# Focusing along a collinear chain in EXAFS

## Premises and conventions

I put the absorber A at the origin, an intermediate atom B at distance $a=R_{AB}$, and a scatterer C behind it, with $b=R_{BC}$ and $R=R_{AC}$. In the collinear chain $R=a+b$. I want the sum of all paths that end with backscattering from C and in which B does nothing but scatter forward.

My premises are these.

1. One electron moves in a real, static muffin-tin potential. The interstitial potential is zero and the wave number there is $k$.
2. The initial state is a real core s state $\phi(r)$ inside the sphere of A. The light is linearly polarised along the unit vector $\boldsymbol\epsilon$ and acts in the dipole approximation.
3. Each wave arriving at an atom is replaced by a plane wave with the local amplitude and direction, and distances are large enough for the leading $1/r$ form of outgoing waves.
4. Paths that visit A between emission and final return are left out.

Scaled energies are used, so that the Green function obeys $(\nabla^2+k^2-U)G=\delta$, with outgoing waves. The free one is
$$G_0(\mathbf r,\mathbf r')=-\frac{e^{ik|\mathbf r-\mathbf r'|}}{4\pi|\mathbf r-\mathbf r'|}.$$
The scattering amplitude $f(\theta)$ is defined by the wave $e^{i\mathbf k\cdot\mathbf r}+f(\theta)\,e^{ikr}/r$. Thus $\theta=0$ is forward and $\theta=\pi$ is backward. Comparing the scattered part with $G_0t\,e^{i\mathbf k\cdot\mathbf r}$ gives the plane-wave matrix element of the atomic t-matrix:
$$\langle\mathbf k'|t|\mathbf k\rangle=-4\pi f(\theta).$$

## Step 1: the wave that leaves the absorber

The golden rule gives an absorption proportional to $-\mathrm{Im}\,\langle s|G|s\rangle$, where $s(\mathbf r)=r\,\phi(r)\,(\boldsymbol\epsilon\cdot\hat{\mathbf r})$. This source is a pure p wave, so I need just the $l=1$ part of the Green function $G_A$ of A alone.

Let $\delta_1$ be the p phase shift of A. The real regular solution continues outside the sphere as
$$\mathcal R_1=\cos\delta_1\,j_1(kr)-\sin\delta_1\,y_1(kr),$$
and the outgoing solution there is $e^{i\delta_1}h_1(kr)$ with $h_1=j_1+iy_1$. Their Wronskian with respect to $x=kr$ is $i/x^2$. The radial Green function must have a slope jump of $1/r^2$, which fixes its prefactor as $-ik$:
$$g_1(r,r')=-ik\,\mathcal R_1(r_<)\,e^{i\delta_1}h_1(kr_>),$$
where inside the sphere both functions mean the continued solutions.

With the real radial integral $M=\int \mathcal R_1\,\phi\,r^3\,dr$, the wave outside A is
$$\psi_0(\mathbf r)=-ik\,M\,e^{i\delta_1}h_1(kr)\,(\boldsymbol\epsilon\cdot\hat{\mathbf r}).$$
Since $h_1(x)=-\dfrac{e^{ix}}{x}\left(1+\dfrac{i}{x}\right)$, the leading form is
$$\psi_0(\mathbf r)= iM e^{i\delta_1}(\boldsymbol\epsilon\cdot\hat{\mathbf r})\,\frac{e^{ikr}}{r}.$$

For the isolated atom, the real part of the outgoing solution is $\mathcal R_1$ itself. This holds outside, and the real radial equation carries it inward. Hence $\mathrm{Im}\,g_1=-k\,\mathcal R_1(r)\mathcal R_1(r')$, and the angular integral $\int(\boldsymbol\epsilon\cdot\hat{\mathbf r})^2d\Omega=4\pi/3$ gives
$$-\mathrm{Im}\,\langle s|G_A|s\rangle=\frac{4\pi}{3}kM^2 .$$
This is the smooth background against which I normalise.

## Step 2: single scattering from C

The environment enters through $G=G_A+G_A\,T\,G_A$, where $T$ sums all scattering by the other atoms. For a real local potential $G_A(\mathbf r,\mathbf r')=G_A(\mathbf r',\mathbf r)$. The correction is therefore $\int\!\!\int\psi_0(\mathbf r)\,T(\mathbf r,\mathbf r')\,\psi_0(\mathbf r')$, with no complex conjugation. The left factor $\psi_0$ describes the return to A.

For $T\to t_C$ the two factors each contribute $iMe^{i\delta_1}(\boldsymbol\epsilon\cdot\hat{\mathbf R})e^{ikR}/R$. The left plane wave, read as a bra, has wave vector $-k\hat{\mathbf R}$, so the scattering angle is $\pi$. The correction is
$$\left(iMe^{i\delta_1}\right)^2(\boldsymbol\epsilon\cdot\hat{\mathbf R})^2\,\frac{e^{2ikR}}{R^2}\,\bigl[-4\pi f_C(\pi)\bigr].$$
Taking $-\mathrm{Im}$ and dividing by the background gives
$$\chi_{SS}=-\frac{3(\boldsymbol\epsilon\cdot\hat{\mathbf R})^2}{kR^2}\,\mathrm{Im}\!\left[f_C(\pi)\,e^{2i(kR+\delta_1)}\right].$$
Averaging over orientations replaces $3(\boldsymbol\epsilon\cdot\hat{\mathbf R})^2$ by 1.

## Step 3: which paths belong together

With A excluded from the interior of a path, $T$ is a sum of chains in which B and C alternate, joined by $G_0$. Suppose B may scatter forward but not backward. An electron leaving A travels outward, either past B without a scattering event or with one forward event. C then turns it round. On the way in, B again has the same two options. This leaves $2\times2=4$ chains. Any further chain contains a backscattering event at B and is outside the sum I want.

An extra event at B also brings one extra propagator. The product of one additional t-matrix and one $G_0$ is
$$\bigl[-4\pi f_B\bigr]\left[-\frac{e^{ikd}}{4\pi d}\right]=f_B\,\frac{e^{ikd}}{d},$$
where $d$ is the length of the internal leg. The minus signs and the factors $4\pi$ cancel, so every chain keeps the prefactor of $\chi_{SS}$. What changes is the product of leg factors $e^{ikd}/d$ and scattering amplitudes.

| Path | Product of legs and amplitudes |
|---|---|
| A→C→A | $f_C(\pi)\,e^{2ikR}/R^2$ |
| A→B→C→A | $f_B(0)f_C(\pi)\,e^{ik(a+b+R)}/(abR)$ |
| A→C→B→A | $f_B(0)f_C(\pi)\,e^{ik(R+b+a)}/(abR)$ |
| A→B→C→B→A | $f_B(0)^2f_C(\pi)\,e^{2ik(a+b)}/(a^2b^2)$ |

All first and last legs lie on one line. The polarisation factor is therefore $(\boldsymbol\epsilon\cdot\hat{\mathbf R})^2$ in every row.

## Step 4: the sum is a perfect square

For the collinear chain $a+b=R$, so all four exponentials equal $e^{2ikR}$. I divide each row by the first and define
$$F=f_B(0)\,\frac{R_{AC}}{R_{AB}R_{BC}} .$$
The ratios are $1$, $F$, $F$ and $F^2$. Their sum gives the result:
$$\boxed{\;\chi=-\frac{3(\boldsymbol\epsilon\cdot\hat{\mathbf R})^2}{kR^2}\,\mathrm{Im}\!\left[f_C(\pi)\,e^{2i(kR+\delta_1)}\,(1+F)^2\right]\;}$$

The square has a direct reading: one factor $1+F$ belongs to the outward trip and one to the return. The product multiplies the complex signal inside the imaginary part. The amplitude is thus multiplied by $|1+F|^2$ and the phase is shifted by $2\arg(1+F)$.

The amplitude is enhanced when $|1+F|>1$, which is the condition
$$2\,\mathrm{Re}\,F+|F|^2>0 .$$
A positive real part of $f_B(0)$ is sufficient.

## Step 5: bending the chain

Now I keep $a$ and $b$ fixed and bend the chain at B, so that the bond angle is $\pi-\beta$. The scattering angle at B becomes $\beta$, and
$$R(\beta)=\sqrt{a^2+b^2+2ab\cos\beta}.$$
Let $\alpha$ be the angle at A between the directions to B and to C. The double paths leave along one of these directions and return along the other. Their orientational average is
$$3\,\bigl\langle(\boldsymbol\epsilon\cdot\hat{\mathbf R}_{AB})(\boldsymbol\epsilon\cdot\hat{\mathbf R}_{AC})\bigr\rangle=\cos\alpha,$$
whereas the single and triple paths keep the factor 1. In the double paths C also scatters slightly off $\pi$. As one more premise I take $f_C$ as constant over this small range. The averaged signal is then the single-scattering signal at the same $R(\beta)$, with its complex amplitude multiplied by
$$J(\beta)=1+2\cos\alpha\,F(\beta)+F(\beta)^2,$$
$$F(\beta)=f_B(\beta)\,\frac{R}{ab}\,e^{ik(a+b-R)} .$$
At $\beta=0$ this returns $(1+F)^2$.

To see how bending acts, I expand for small $\beta$. The path delay is
$$a+b-R=\frac{ab}{2(a+b)}\,\beta^2+\dots$$
For the amplitude of B I use its partial-wave series with phase shifts $\delta_l$:
$$f_B(\beta)=\frac1k\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\beta),$$
where $P_l(\cos\beta)=1-l(l+1)\beta^2/4+\dots$ Collecting the terms gives
$$\frac{F(\beta)}{F(0)}=1+\beta^2\left[\frac{ik\,ab}{2(a+b)}-\frac{ab}{2(a+b)^2}-\frac{\Lambda}{4}\right]+\dots$$
$$\Lambda=\frac{\sum_l(2l+1)\,l(l+1)\,e^{i\delta_l}\sin\delta_l}{\sum_l(2l+1)\,e^{i\delta_l}\sin\delta_l}.$$

The first term in the bracket is a phase from the longer detour. The third comes from the partial waves of B getting out of step, with high $l$ weighted by $l(l+1)$. To leading order the delay phase of a double path reaches one radian at
$$\beta_1=\sqrt{\frac{2(a+b)}{k\,ab}} ,$$
which shrinks as $k$ grows. The amplitude gain can disappear through interference while $\arg J$ remains large, because $\arg J$ includes the delay. I therefore have to follow the two separately.

## Illustration: a Re–O–Re chain in ReO₃

I take a ReO₃ film as the electrode of a model oxide memory stack and consider the Re L₁ edge, whose 2s initial state fits premise 2. A and C are Re, and B is the bridging O. The chain is taken as straight, with an assumed Re–O distance $a=b=$ 1.9 Å. I evaluate it at $k=$ 8 Å⁻¹.

For O I use assumed phase shifts, in radians:

| $l$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| $\delta_l$ | 1.6 | 1.1 | 0.5 | 0.25 | 0.12 | 0.06 |

Higher phase shifts are set to zero. The partial-wave series gives
$$f_B(0)=(0.837+0.641\,i)\ \text{Å}.$$
For equal legs $R/(ab)=2/a$, and so
$$F=\frac{2f_B(0)}{a}=0.881+0.675\,i,\qquad |F|=1.11 .$$
Since $|F|>1$, the triple path alone is stronger than the single one in this model. The complete sum multiplies the single-scattering amplitude by
$$|1+F|^2=3.99$$
and advances its phase by $2\arg(1+F)=39.5$ degrees.

For the bent chain, equal legs give $\alpha=\beta/2$ and $R=2a\cos(\beta/2)$, hence
$$F(\beta)=f_B(\beta)\,\frac{2\cos(\beta/2)}{a}\,e^{2ika[1-\cos(\beta/2)]} .$$
Inserting this in $J(\beta)$, I find:

| $\beta$ (degrees) | $\lvert J\rvert$ | $\arg J$ (degrees) |
|---|---|---|
| 0 | 3.99 | 39.5 |
| 10 | 3.51 | 46.5 |
| 20 | 2.24 | 63.8 |
| 30 | 0.841 | 71.1 |

The delay scale is $\beta_1=29.4$ degrees. The amplitude factor falls at each step of the table, and at 30 degrees it is below 1: the enhancement has turned into a reduction. The phase $\arg J$ is larger there than in the straight chain. In this model, bending the chain by 30 degrees thus removes the amplitude gain but not the phase correction.

Compared with single scattering alone at the same $R(\beta)$, whose amplitude factor is 1, the sum of all four paths is stronger in the straight chain and weaker once the chain is bent far enough. The plot shows $|J|$ against $\beta$ for fixed $k=$ 8 Å⁻¹, $a=b=$ 1.9 Å and the O phase shifts above. The curve starts at 3.99 and crosses the single-scattering level between 20 and 30 degrees.

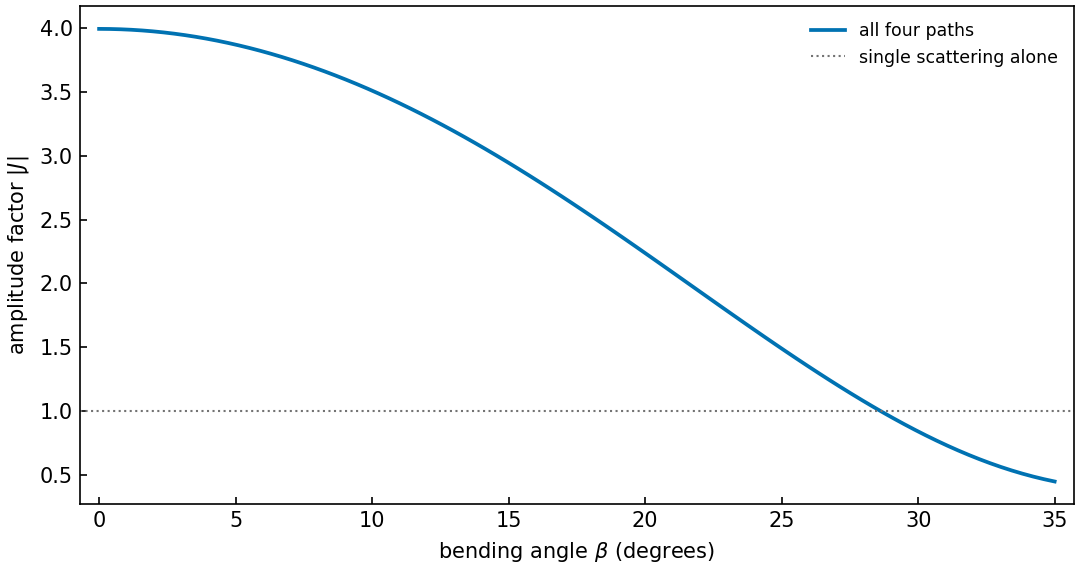

